Appendix. The Cotton–Kraihanzel force field as a measure of back-bonding

A.1 Premises

Let rᵢ be the displacement of the ith C–O bond length from equilibrium in M(CO)₆ or cis-M(CO)₄L₂. The results hold under five premises.

(P1) Energy factoring. The rᵢ vibrate harmonically, with potential energy ½ Σᵢⱼ Fᵢⱼrᵢrⱼ and positive definite F. Their kinetic and potential couplings to all other internal coordinates are set to zero.

(P2) The metal is low-spin d⁶, and the six ligands lie on the Cartesian axes. The three dπ orbitals d_xy, d_xz and d_yz have a common energy, taken as zero. The ligand L has no π interaction with them.

(P3) Each CO has two π* orbitals, treated in a Hückel model with an orthonormal basis and no direct interaction between ligands. By the local symmetry of the M–C–O unit, the π* orbitals of a carbonyl on the x axis couple one to d_xy and the other to d_xz, and likewise for the other axes. The phases are chosen so that all these couplings equal β ≠ 0, which is independent of the rᵢ.

(P4) Both π* orbitals of carbonyl i have the energy Δᵢ = Δ − grᵢ. Here g > 0, so stretching the bond lowers its antibonding level. The equilibrium gap Δ > 0 is taken to be the same for all carbonyls of a complex.

(P5) All other contributions to the energy of a C–O bond form the potential U(s) = k₀s²/2 − γs³/6, with k₀ > 0 and γ > 0. The extension s is measured from the local minimum of U, and sᵢ differs from rᵢ by a constant.

Two carbonyls share no atom, so the inverse-mass (Wilson G) matrix of the rᵢ is μ times the unit matrix, where μ = 1/m_C + 1/m_O is the inverse reduced mass. The equations of motion are d²rᵢ/dt² = −μ Σⱼ Fᵢⱼrⱼ. For a mode of wavenumber ν̃ put λ = (2πcν̃)², with c the speed of light. Then

Λ = λ/μ = (2πcν̃)²/μ   (1)

is an eigenvalue of F.

A.2 The stretching modes of M(CO)₆

Octahedral symmetry leaves three constants: the diagonal element k, the element k_c between cis carbonyls and the element k_t between trans carbonyls. If i′ is the bond trans to i and S is the sum of all six displacements,

(Fr)ᵢ = k rᵢ + k_t rᵢ′ + k_c(S − rᵢ − rᵢ′).

Three kinds of displacement are eigenvectors. In a₁g all six are equal, so S = 6rᵢ. In the two e_g modes trans partners are equal and S = 0. In the three t₁u modes trans partners are opposite, so S = 0 again. Substitution gives

Λ(a₁g) = k + 4k_c + k_t,
Λ(e_g) = k − 2k_c + k_t,
Λ(t₁u) = k − k_t.   (2)

A.3 One d orbital shared by m carbonyls

By (P3) the Hückel matrix splits into three blocks, each containing one dπ orbital and one π* orbital from each of the m carbonyls in its plane. Let u₀ and uᵢ be the coefficients of an eigenvector of energy E, and put Dᵢ = Δᵢ − E. The eigenvalue equations are Eu₀ = β Σᵢ uᵢ and Dᵢuᵢ = −βu₀. Eliminating the uᵢ gives

E = −β² Σᵢ 1/Dᵢ.   (3)

For negative E the left side rises with E and the right side is negative and falls, so there is one negative root. By the Cauchy interlacing theorem the other m eigenvalues are no lower than the smallest Δᵢ, which is positive for small displacements. The six electrons therefore fill the negative level of each block, and the total energy is

W = Σᵢ U(sᵢ) + 2 Σ_d E_d,   (4)

where d runs over the three blocks.

Normalisation gives the weight of π* orbital i in the filled level:

pᵢ = uᵢ² = (β²/Dᵢ²)/(1 + Σₗ β²/Dₗ²).   (5)

The π* population nᵢ of carbonyl i, which measures the back-bonding, is the sum of 2pᵢ over its two blocks.

At equilibrium all Dᵢ of a block are equal, and (3) becomes D(D − Δ) = mβ². Labelling block quantities by m, we obtain

Dₘ = ½[Δ + √(Δ² + 4mβ²)],   pₘ = β²/(Dₘ² + mβ²).   (6)

Since Dₘ² > mβ², we have mpₘ < ½. Equation (6) also shows that pₘ rises when Δ or m is lowered.

The Hellmann–Feynman theorem gives ∂E/∂Δᵢ = pᵢ, and hence ∂Dᵢ/∂Δⱼ = δᵢⱼ − pⱼ. The logarithmic derivative of (5) is then

∂ ln pᵢ/∂Δⱼ = −2(δᵢⱼ − pⱼ)/Dᵢ + 2 Σₗ (pₗ/Dₗ)(δₗⱼ − pⱼ).

At equilibrium the last sum equals pₘ(1 − mpₘ)/Dₘ. Multiplying by pₘ gives

∂²E/∂Δᵢ∂Δⱼ = −2pₘδᵢⱼ/Dₘ + 2pₘ²(2 − mpₘ)/Dₘ.

Each derivative with respect to a bond length brings a factor −g, and the level holds two electrons. A block thus contributes −aₘδᵢⱼ + bₘ to Fᵢⱼ for every pair i, j of its carbonyls, where

aₘ = 4g²pₘ/Dₘ,   bₘ = 4g²pₘ²(2 − mpₘ)/Dₘ.   (7)

The constant bₘ is positive. Stretching bond j lowers its π* level and draws population away from bond i, which then tends to shorten.

A.4 The relation k_t = 2k_c

The potentials U add nothing to the off-diagonal elements of F, so each such element is the sum of bₘ over the d orbitals that the two carbonyls share. Carbonyls on +z and −z share two, d_xz and d_yz. Carbonyls on +x and +z share one, d_xz. In M(CO)₆ every block has m = 4, so

k_c = b₄,   k_t = 2b₄ = 2k_c.   (8)

The eigenvalues (2) become k + 6k_c, k and k − 2k_c. The modes therefore fall in the order a₁g, e_g, t₁u, with

λ(a₁g) − λ(e_g) = 6μk_c,   λ(e_g) − λ(t₁u) = 2μk_c.   (9)

A.5 The diagonal constant and the π* population

From (4) and the Hellmann–Feynman theorem, ∂W/∂rᵢ = U′(sᵢ) − gnᵢ. Equilibrium requires k₀sᵢ − γsᵢ²/2 = gnᵢ. For 2γgnᵢ < k₀², which we assume, the root with positive curvature is

sᵢ = [k₀ − √(k₀² − 2γgnᵢ)]/γ,

and there U″ = k₀ − γsᵢ = √(k₀² − 2γgnᵢ). Adding the diagonal terms of the two blocks of carbonyl i, of sizes m and m′, gives

Fᵢᵢ = √(k₀² − 2γgnᵢ) − hₘ − hₘ′,   hₘ = aₘ − bₘ.   (10)

Solving the second of equations (6) for Dₘ gives Dₘ = |β|√[(1 − mp)/p], with p = pₘ. Hence

hₘ = (4g²/|β|) p^(3/2) (1 − 2p + mp²)/√(1 − mp),

d ln hₘ/dp = 3/(2p) + m/[2(1 − mp)] − 2(1 − mp)/(1 − 2p + mp²).

For m ≥ 2 the bound mp < ½ implies p < ¼. The first term then exceeds 6 and the second is positive. The subtracted fraction is below 4, because its numerator is below 2 and its denominator above ½. Thus hₘ rises with p.

Now lower Δ at fixed k₀, γ, g and β. Every pₘ rises, so nᵢ rises, the square root in (10) falls, and both subtracted terms grow. For a given carbonyl site, the diagonal force constant is therefore a strictly decreasing function of the π* population, and its value determines that population. In M(CO)₆, where n = 4p₄, the function is

k = √(k₀² − 2γgn) − (g²/|β|) n^(3/2) (1 − n/2 + n²/4)/√(1 − n),   0 < n < ½.   (11)

A.6 The complex cis-M(CO)₄L₂

Put the ligands L on −x and −y. The equatorial (eq) carbonyls 1 and 2 lie on +x and +y, trans to L, and the axial (ax) carbonyls 3 and 4 lie on ±z. Then d_xy has m = 2, while d_xz and d_yz have m = 3. The populations are

n_eq = 2(p₂ + p₃),   n_ax = 4p₃,   (12)

where the subscripts of p are block sizes. Since p₂ > p₃ > p₄, we have n_eq > n_ax > n, with n the hexacarbonyl value at the same Δ and β. Equation (10) gives

k_eq = √(k₀² − 2γgn_eq) − h₂ − h₃,
k_ax = √(k₀² − 2γgn_ax) − 2h₃.   (13)

Counting shared orbitals gives k_c = b₂ between the equatorial bonds, k_c′ = b₃ between an equatorial and an axial bond, and k_t = 2b₃ between the axial bonds.

In the point group C₂v we label (r₃ − r₄)/√2 as B₁ and (r₁ − r₂)/√2 as B₂. Each is an eigenvector of F. The two A₁ coordinates (r₁ + r₂)/√2 and (r₃ + r₄)/√2 form a block with diagonal elements k_eq + k_c and k_ax + k_t and off-diagonal element 2k_c′. The four eigenvalues are

Λ(B₁) = k_ax − k_t,   Λ(B₂) = k_eq − k_c,
Λ± = ½(k_eq + k_c + k_ax + k_t) ± ½√[(k_ax + k_t − k_eq − k_c)² + 16k_c′²].   (14)

Four wavenumbers cannot fix five independent constants. The Cotton–Kraihanzel field reduces them to three by setting k_c = k_c′ = κ and k_t = 2κ. In the present model this holds to lowest order in β/Δ: equations (6) and (7) give bₘ → 8g²β⁴/Δ⁵, independent of m.

By (14), Λ₊ + Λ₋ − Λ(B₁) − Λ(B₂) = 2k_c + 2k_t. Writing κ_eq and κ_ax for the diagonal constants of the reduced field, we can invert the spectrum:

κ = [Λ₊ + Λ₋ − Λ(B₁) − Λ(B₂)]/6,
κ_eq = Λ(B₂) + κ,   κ_ax = Λ(B₁) + 2κ.   (15)

The effect of the reduction at finite β/Δ follows by inserting the model's eigenvalues (14) into (15):

κ = (b₂ + 2b₃)/3,   κ_eq = k_eq − η,   κ_ax = k_ax + η,   η = 2(b₂ − b₃)/3.   (16)

The two diagonal constants are shifted by opposite amounts, so their mean is recovered unchanged.

A.7 Numerical illustration: a model of cis-Mo(CO)₄L₂

Take zero-valent molybdenum, d⁶, with m_C = 12 amu and m_O = 15.995 amu. The assumed model parameters are Δ = 3 eV, |β| = 1.5 eV, g = 12 eV/Å, k₀ = 2200 N/m and γ = 700 eV/Å³. The numbers below are those of this model.

Equation (6) gives p₂ = 0.106 and p₃ = 0.0833, and (7) gives b₂ = 45.0 N/m and b₃ = 24.9 N/m. Equations (12) and (13), with (11) for the hexacarbonyl at the same parameters, give:

CO trans to L: n_eq = 0.378, k_eq = 1453 N/m
CO trans to CO: n_ax = 0.333, k_ax = 1553 N/m
Hexacarbonyl: n = 0.276, k = 1679 N/m

From (14) and (1), the four stretching wavenumbers of the cis complex are:

A₁ (upper): 2004 cm⁻¹
B₁: 1929 cm⁻¹
A₁ (lower): 1913 cm⁻¹
B₂: 1867 cm⁻¹

Treating these as a spectrum and applying (15) yields κ = 31.6 N/m, κ_eq = 1439 N/m and κ_ax = 1566 N/m. The diagonal constants differ from the model's own by η = 13.4 N/m, as (16) requires, against a difference k_ax − k_eq of 100 N/m. The Cotton–Kraihanzel constants thus run κ_eq < κ_ax < k while the populations run n_eq > n_ax > n: the carbonyls trans to L, which receive the most back-donation, have the lowest force constant.

The gap Δ is varied in the figure, with |β|, g, k₀ and γ held at the values above, to compare the model's diagonal constants k, k_ax and k_eq with the Cotton–Kraihanzel constants κ_ax and κ_eq. All of them fall as Δ is lowered and back-donation grows, and the order κ_eq < κ_ax < k holds throughout the range shown. The reduced field places κ_ax above k_ax and κ_eq below k_eq by the same amount η, which is 13.4 N/m at Δ = 3 eV and shrinks as the gap widens.

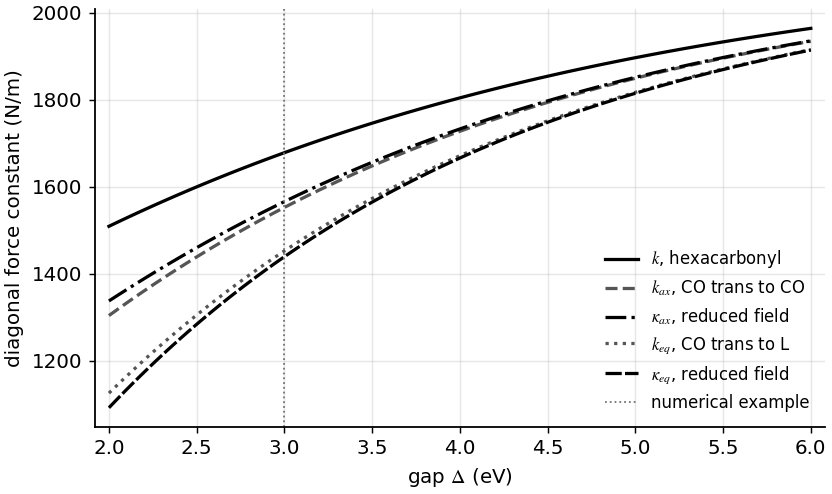

